# Interface hopping from transmission and a bound level

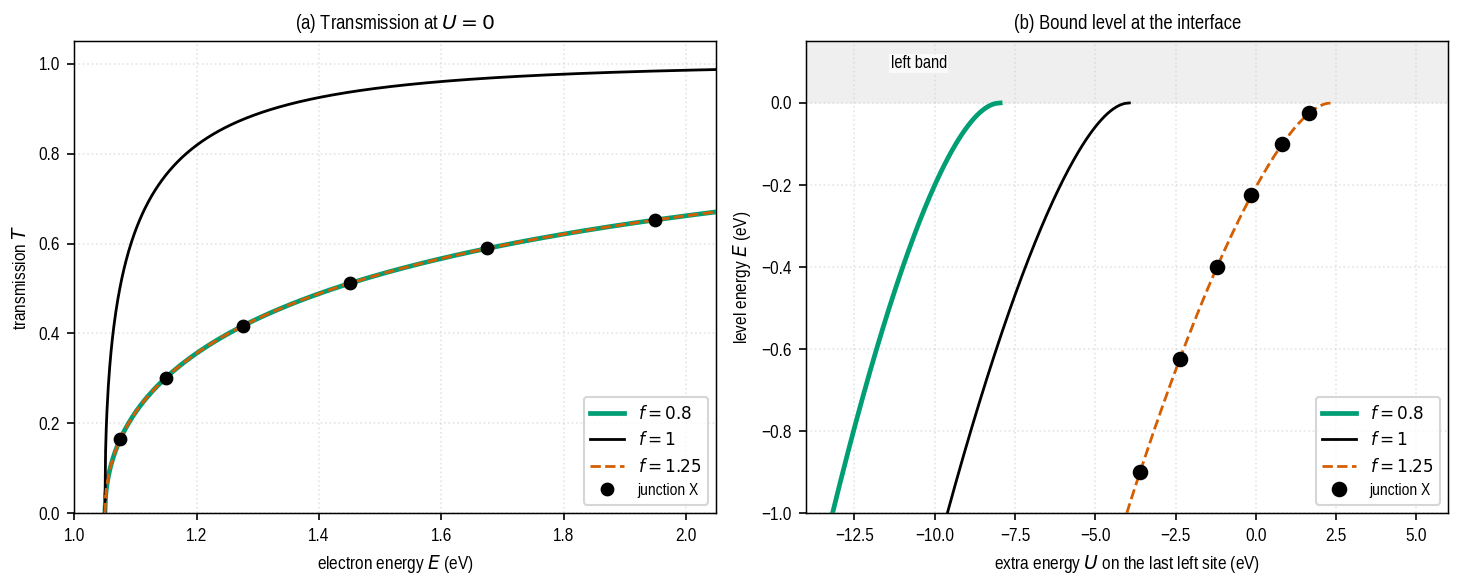

Two tight-binding chains, with effective masses $0.028\,m_0$ (left) and $0.037\,m_0$ (right), meet at a band step of 1.05 eV. The bond joining them has hopping $f\sqrt{t_1t_2}$, where $t_1$ and $t_2$ are the hoppings inside the left and right chains. For the model junction X everything is known except $f$.

Start with the markers in (a). They lie where the teal and dashed orange curves coincide, and the coincidence is exact. With no extra energy on the last left site ($U=0$),

$$T=\frac{4\sin k_1a\,\sin k_2a}{f^2+f^{-2}-2\cos(k_1a+k_2a)},$$

where $k_1,k_2$ are the wave numbers on the two sides and $a$ is the site spacing. Since $f$ enters only through $f^2+f^{-2}$, a bond too strong by some factor reflects exactly as much as one too weak by the same factor. Transmission therefore fixes $|\ln f|$ but not its sign.

A bound level supplies the sign. Below both bands, the right chain pushes the level down in proportion to the square of the interface hopping. The $U$ needed to hold the level at a chosen energy $E$ is then linear in $f^2$:

$$U=A(E)+f^2B(E),\qquad B>0.$$

Each horizontal line in (b) is thus a ruler for $f^2$, and the two solid curves calibrate it. At $E=-0.4$ eV they are about 3.8 eV apart, for a change in $f^2$ of $1-0.64=0.36$. Measure the distance $d$ from the black curve to the marker at that height:

$$f_X^2\approx1+0.36\,\frac{d}{3.8\ \text{eV}}.$$

The root agrees with one of the two candidates left by (a).

The vertical line $U=0$ in (b) shows what the transmission concealed. Only one of the two candidates crosses it: two junctions with identical $T(E)$ differ in whether the interface holds a bound state at all.

A run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
